Dear colleague,

When a cycle converts oxide into a salt and then drives the salt off by heating, its average etch rate is greatest at a converted depth $\sqrt{Bt_0}$ per cycle, where $B$ is the parabolic constant of the conversion and $t_0$ is the fixed overhead of the cycle. I derive this below from a model, together with the exposure time you should set, the rate you lose by missing it, and the best number of cycles for a prescribed total depth.

## Premises

The surface is flat and laterally uniform. Throughout, $x$ is the thickness of oxide converted in one cycle, which I call the modification depth, and $\ell$ is the thickness of the salt that replaces it. The time $t$ counts from the start of the exposure. Fluxes are numbers of molecules per unit area and time, positive toward the oxide. The model consists of six assumptions.

**1. Chemistry.** I take the modification step to be the reaction

$$\mathrm{SiO_2+6\,HF+2\,NH_3\rightarrow (NH_4)_2SiF_6+2\,H_2O},$$

so that each formula unit of oxide consumes $\nu=6$ molecules of HF. Ammonia is in excess, the water leaves without affecting the kinetics, and the supply of HF controls the conversion.

**2. Salt layer.** The oxide contains $n$ formula units per unit volume. The salt forms a compact, uniform layer whose volume per formula unit is $\beta$ times that of the oxide. One unit of oxide gives one unit of salt, so $\ell=\beta x$.

**3. Transport.** HF passes through three steps in series. It enters the salt with a transfer coefficient $h$, crosses it by Fick's law with a diffusivity $D$, and reacts at the buried interface in a first-order reaction with a rate coefficient $k$. Both $h$ and $k$ have the dimension of a speed. The concentration of HF in the salt that would be in equilibrium with the gas is $C_e$. Temperature and gas pressures stay fixed during the exposure, and $h$, $D$, $k$ and $C_e$ are constants.

**4. Quasi-steady state.** The HF stored in the salt is left out of the particle balance. The same flux therefore passes through all three steps at each instant.

**5. Removal.** Under the lamps the salt decomposes into gases that are pumped away without reacting again. The layer thins at a constant speed $v$, the heating ends when the salt is gone, and the oxide beneath is not attacked. Every cycle thus starts from bare oxide, and the etch per cycle equals $x$.

**6. Overhead.** Gas exchange, the lamp ramp and the cooling back to the exposure temperature take a total time $t_0>0$ that does not depend on $x$. No conversion or removal takes place during this time. Exposure, removal and overhead follow one another without overlap.

## The growth law

Let $C_s$ be the concentration of HF just inside the outer surface of the salt and $C_i$ its concentration at the buried interface. By premise 4 the flux $J$ is the same at every depth in the salt, so Fick's law makes the concentration profile linear. The three steps of premise 3 then read

$$J=h\,(C_e-C_s),\qquad J=D\,\frac{C_s-C_i}{\beta x},\qquad J=k\,C_i. \tag{1}$$

Solve each for its concentration drop: $C_e-C_s=J/h$, then $C_s-C_i=J\beta x/D$, and finally $C_i=J/k$. Adding the three eliminates both unknown concentrations and leaves

$$J=\frac{C_e}{1/h+1/k+\beta x/D}. \tag{2}$$

Since $J$ is positive, each drop is positive, and the concentration in the salt lies between zero and $C_e$. The layer therefore stores at most $C_e\beta x$ molecules per unit area, while the reaction has consumed $\nu n x$. The ratio of stored to consumed HF is at most $\varepsilon=\beta C_e/(\nu n)$, and I adopt premise 4 under the condition $\varepsilon\ll1$.

Converting a further thickness $dx$ takes $\nu n\,dx$ molecules per unit area, and the flux delivers $J\,dt$. Hence $\nu n\,dx/dt=J$. Insert (2) and multiply numerator and denominator by $2D/\beta$ to obtain

$$\frac{dx}{dt}=\frac{B}{A+2x},\qquad A=\frac{2D}{\beta}\left(\frac1h+\frac1k\right),\qquad B=\frac{2DC_e}{\beta\nu n}. \tag{3}$$

The constant $A$ is a length, and $B$ is an area per unit time. Separating the variables gives $(A+2x)\,dx=B\,dt$. By premise 5 the lower limit of integration is $x=0$ at $t=0$, so

$$x^2+Ax=Bt. \tag{4}$$

The non-negative root is

$$x(t)=\tfrac12\left(\sqrt{A^2+4Bt}-A\right). \tag{5}$$

For $x\ll A$ equation (4) reduces to $x\approx(B/A)\,t$, and for $x\gg A$ it reduces to $x\approx\sqrt{Bt}$. The conversion slows as the salt thickens, but (5) grows without bound. In this model you therefore select the etch per cycle by selecting the exposure time.

## Cycle time and average rate

Equation (4) assigns one exposure time $t=(x^2+Ax)/B$ to each depth, and this time increases with $x$. Optimising over the depth is consequently equivalent to optimising over the exposure, and I use the depth as the variable.

By premise 5 the removal lasts $\ell/v=cx$, where $c=\beta/v$ is the removal time per unit thickness of converted oxide. With premise 6, the part of the cycle that remains after the exposure lasts $t_0+cx$. The duration of the whole cycle is

$$T(x)=\frac{x^2+Ax}{B}+t_0+cx. \tag{6}$$

Each cycle removes a thickness $x$, so the average etch rate over any whole number of identical cycles is $R=x/T$. Its reciprocal is the time spent per unit depth:

$$\frac1{R(x)}=\frac{x}{B}+\frac{t_0}{x}+\left(\frac AB+c\right). \tag{7}$$

The first term comes from diffusion through the salt and rises with $x$. The second is the overhead shared out over the depth removed, and it falls with $x$. The bracket collects the entry of HF, the interface reaction and the removal, each of which costs a fixed time per unit depth.

## The optimum

The rate is positive for $x>0$, so maximising $R$ is the same as minimising (7). Define

$$x_*=\sqrt{Bt_0}. \tag{8}$$

With $t_0=x_*^2/B$, the two terms of (7) that depend on $x$ can be completed to a square:

$$\frac xB+\frac{t_0}{x}=\frac{x^2+x_*^2}{Bx}=\frac{2x_*}{B}+\frac{(x-x_*)^2}{Bx}.$$

Equation (7) becomes

$$\frac1{R(x)}=\frac{A+Bc+2x_*}{B}+\frac{(x-x_*)^2}{Bx}. \tag{9}$$

The first term on the right does not contain $x$. The second vanishes at $x=x_*$ and is positive at every other positive depth. Thus $x_*$ is the unique global maximum of the rate, and the greatest rate is

$$\boxed{R_*=\frac{B}{A+Bc+2\sqrt{Bt_0}}\quad\text{at}\quad x=x_*=\sqrt{Bt_0}.} \tag{10}$$

The optimal depth is independent of $A$ and $c$ because they enter (7) as an additive constant, which raises the minimum of the function without moving it. They do enter $R_*$, and an increase in either lowers it.

The step from (6) to (10) used constants $B>0$, $t_0>0$, $A\ge0$ and $c\ge0$, together with complete removal of the modified layer in each cycle. The result therefore holds for any cycle with growth law (4) and remaining time $t_0+cx$ that meets these conditions, including a plasma-thermal cycle in which a discharge supplies the modifying species.

For the transport model of premise 3, substituting $A$ and $B$ from (3) and $c=\beta/v$ gives

$$x_*=\sqrt{\frac{2DC_et_0}{\beta\nu n}},\qquad \frac1{R_*}=\frac{\nu n}{C_e}\left(\frac1h+\frac1k\right)+\frac{\beta}{v}+\sqrt{\frac{2\beta\nu n\,t_0}{DC_e}}.$$

The coefficients $h$, $k$ and $v$ are absent from the optimal depth. If you change the lamp step so that $v$ rises while $t_0$ stays the same, you gain rate and keep the same best depth. If you shorten the ramp or the cooling, you reduce $t_0$, and the best depth falls as its square root.

## The exposure time to set

Putting $x_*$ into (4) and (6) gives the optimal exposure and the optimal cycle time:

$$t_*=t_0+A\sqrt{\frac{t_0}{B}},\qquad T_*=2t_0+\left(\frac AB+c\right)x_*. \tag{11}$$

The exposure does depend on $A$, although the depth does not, and neither of them depends on $c$. The optimal exposure equals the overhead when $A=0$ and exceeds it when $A>0$.

The same optimum can be stated as a rule for stopping the exposure. Differentiating $R=x/T$ and using (6) gives

$$\frac{dR}{dx}=\frac{T-x\,dT/dx}{T^2}=\frac{t_0-x^2/B}{T^2}. \tag{12}$$

The middle expression shows that further conversion pays as long as the extra time per extra depth, $dT/dx$, is below the average time per depth, $T/x$. The last expression shows that the two become equal when $x^2/B$, the part of the exposure owed to diffusion, has grown to equal the overhead.

To apply (8) and (11) you need $A$ and $B$, but not the separate coefficients within them. Dividing (4) by $Bx$ gives $t/x=x/B+A/B$, so $t/x$ is a linear function of the etch per cycle with slope $1/B$ and intercept $A/B$. Two different exposures $t_1$ and $t_2$, with etches per cycle $x_1$ and $x_2$, therefore fix both constants:

$$B=\frac{x_2-x_1}{t_2/x_2-t_1/x_1},\qquad A=\frac{Bt_1}{x_1}-x_1.$$

## What limits the greatest rate

Write $S=A+Bc+2x_*$, so that $R_*=B/S$ and $T_*=x_*S/B$. By (11) the optimal cycle has four parts: the overhead $t_0$, an equal diffusion time, the time $Ax_*/B$ for entry and reaction, and the removal time $cx_*$. Dividing each by $T_*$ gives the shares $\eta$, $\eta$, $a$ and $r$, where

$$\eta=\frac{t_0}{T_*}=\frac{x_*}{S},\qquad a=\frac AS,\qquad r=\frac{Bc}{S},\qquad 2\eta+a+r=1. \tag{13}$$

Since $a$ and $r$ are non-negative, $\eta\le1/2$: the overhead takes at most half of an optimal cycle.

These shares also measure what you gain by improving each step. Differentiate $\ln R_*=\ln B-\ln S$ with respect to one of $t_0$, $A$, $c$ and $B$, holding the other three fixed. The term $2x_*$ in $S$ varies as the square root of both $t_0$ and $B$, so

$$\frac{\partial\ln R_*}{\partial\ln t_0}=-\eta,\qquad \frac{\partial\ln R_*}{\partial\ln A}=-a,\qquad \frac{\partial\ln R_*}{\partial\ln c}=-r,$$

$$\frac{\partial\ln R_*}{\partial\ln B}=1-r-\eta=\eta+a. \tag{14}$$

A small fractional cut in the overhead thus gains more than the same fractional cut in $c$ when $\eta>r$, which is the condition $x_*>Bc$. For $A+Bc>0$, equation (10) also shows that as $t_0$ tends to zero the greatest rate rises toward the finite limit $B/(A+Bc)$.

## The cost of missing the optimum

Let the depth you actually use be $x=ux_*$, with $u>0$. Multiplying (9) by $R_*=B/S$ and using $\eta=x_*/S$ gives $R_*/R=1+\eta(u-1)^2/u$, that is,

$$\frac{R}{R_*}=\frac{1}{1+\eta\,(u+1/u-2)}. \tag{15}$$

This expression is unchanged when $u$ is replaced by $1/u$. A depth too large by some factor costs the same rate as a depth too small by that factor. For $1/2\le u\le2$ the bracket is at most $1/2$, and with $\eta\le1/2$ it follows that $R\ge\tfrac45R_*$ for all admissible $A$, $B$, $c$ and $t_0$.

This bound carries over to the exposure time. From (4),

$$\frac{d\ln t}{d\ln x}=\frac{2x+A}{x+A},$$

which lies between 1 and 2. Integrating from $x_*$ to $x$ gives $|\ln u|\le|\ln(t/t_*)|$. Any exposure between $t_*/2$ and $2t_*$ therefore gives you at least four fifths of the greatest rate.

Now suppose that you require $R\ge fR_*$ for a chosen fraction $f$ between 0 and 1. By (15) this means $u+1/u-2\le\delta$, with $\delta=(1/f-1)/\eta$. Multiplying by $u$ turns the condition into $u^2-(2+\delta)u+1\le0$, which holds between the two roots

$$u_\pm=1+\frac\delta2\pm\sqrt{\delta+\frac{\delta^2}{4}}. \tag{16}$$

Their product is 1, so $x_*$ is the geometric mean of the two limiting depths. At fixed $B$ and $t_0$, raising $A$ or $c$ lowers $\eta$ and widens this window.

## A prescribed total depth

Suppose that you must remove a total thickness $H$ in $N$ cycles, with depths $x_1,\dots,x_N$ that add up to $H$ and need not be equal. I charge the full overhead to every cycle, including the last. Summing (6) gives the process time

$$\Theta=\frac1B\sum_{j=1}^Nx_j^2+\left(\frac AB+c\right)H+Nt_0.$$

By (9) each cycle lasts at least $x_j/R_*$, so $\Theta\ge H/R_*$, with equality when every $x_j$ equals $x_*$. No sequence of unequal cycles can therefore exceed the average rate (10).

The number of cycles must be an integer, whereas $H/x_*$ need not be. At fixed $N$ the deviations $x_j-H/N$ add up to zero, so the cross term drops out of the sum of squares:

$$\sum_{j=1}^Nx_j^2=\frac{H^2}{N}+\sum_{j=1}^N\left(x_j-\frac HN\right)^2.$$

Equal depths $H/N$ thus give the shortest time for that $N$, namely

$$\Theta_N=\frac{H^2}{BN}+\left(\frac AB+c\right)H+Nt_0. \tag{17}$$

Adding one cycle changes this time by

$$\Theta_{N+1}-\Theta_N=t_0\left[1-\frac{(H/x_*)^2}{N(N+1)}\right].$$

The bracket increases with $N$, so the time falls until the bracket first becomes non-negative and does not fall again. The best number of cycles is therefore the smallest positive integer that satisfies

$$N(N+1)\ge\left(\frac{H}{x_*}\right)^2. \tag{18}$$

In the case of equality, $N$ and $N+1$ cycles take the same time. Like the optimal depth, the best number of cycles is independent of $A$ and $c$.

## Numerical illustration

Take SiO₂ in HF and NH₃, with rapid lamp heating and an overhead $t_0$ of 10 s. The parameters in the following table are assumed round values, so all the results belong to the model and are not measured properties of the oxide or the salt.

| Assumed parameter | Value |
|---|---|
| Oxide formula units per volume, $n$ | 2 × 10²² cm⁻³ |
| Volume ratio of salt to oxide, $\beta$ | 4 |
| Equilibrium HF concentration, $C_e$ | 5 × 10¹⁹ cm⁻³ |
| HF diffusivity in the salt, $D$ | 10⁻¹⁰ cm²/s |
| Transfer coefficient, $h$ | 10⁻³ cm/s |
| Interface rate coefficient, $k$ | 2 × 10⁻⁴ cm/s |
| Thinning speed under the lamps, $v$ | 5 nm/s |

The ratio of stored to consumed HF is at most $\varepsilon$ = 0.0017, which meets the condition attached to premise 4. Equation (3) gives $A$ = 3 nm and $B$ = 2.08 nm²/s, and the removal constant is $c$ = 0.800 s/nm.

By (8) the optimal modification depth is 4.56 nm of oxide, which lies under 18.3 nm of salt in the sense that this thickness of salt replaces it. By (11) you should expose for 16.6 s. The removal then takes 3.65 s, and the whole cycle lasts 30.2 s. The greatest average rate (10) is 0.151 nm/s. Equations (4) and (6) give the following cycles on either side of the optimum.

| $u$ | Depth (nm) | Exposure (s) | Cycle time (s) | Average rate (nm/s) |
|---|---|---|---|---|
| 1/4 | 1.14 | 2.27 | 13.2 | 0.0866 |
| 1/2 | 2.28 | 5.79 | 17.6 | 0.130 |
| 1 | 4.56 | 16.6 | 30.2 | 0.151 |
| 2 | 9.13 | 53.1 | 70.4 | 0.130 |
| 4 | 18.3 | 186 | 211 | 0.0866 |

Rows with reciprocal values of $u$ have equal rates, as (15) requires. For a required fraction $f$ = 0.95, equation (16) allows depths from 3.07 to 6.78 nm, which you reach with exposures from 8.95 to 31.9 s.

The shares (13) are $\eta$ = 0.331, $a$ = 0.217 and $r$ = 0.121. Since $\eta>r$, shortening the overhead gains more than shortening the removal by the same small fraction. Halving the overhead moves the best depth to 3.23 nm and raises the greatest rate to 0.187 nm/s. Doubling $v$ instead leaves the best depth at 4.56 nm and gives the smaller rate of 0.161 nm/s.

The average etch rate $R$ from (7) is plotted against the modification depth for the original $t_0$ = 10 s and $v$ = 5 nm/s and for each of these two changes, with $A$ and $B$ held fixed. On the logarithmic depth axis every curve is symmetric about its maximum, as (15) requires. Doubling $v$ raises the maximum without moving it, whereas halving the overhead raises it further and shifts it to a smaller depth.

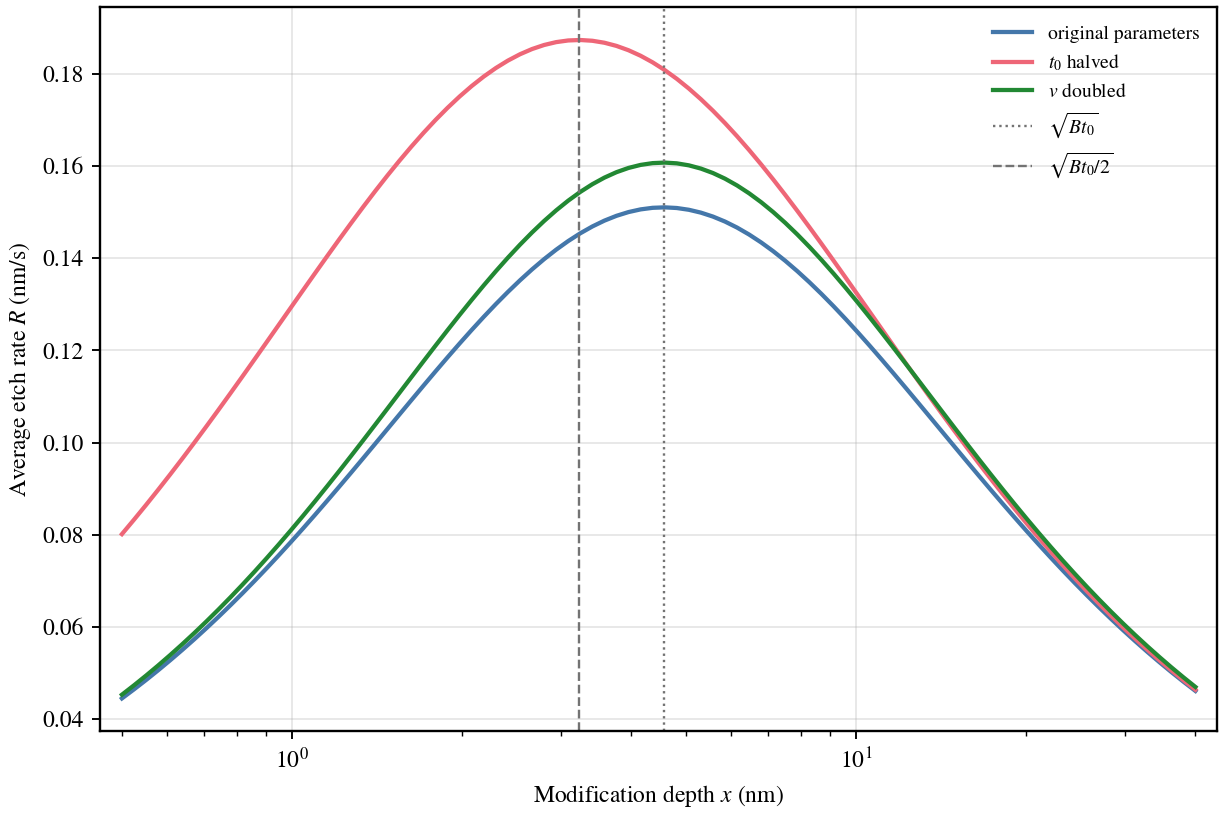

Finally, let the total depth to be removed be 30 nm, with the original parameters. Then $(H/x_*)^2$ = 43.2, and (18) selects 7 cycles of 4.29 nm, each with an exposure of 15.0 s. By (17) the process takes 198.9 s, against the lower bound $H/R_*$ of 198.7 s.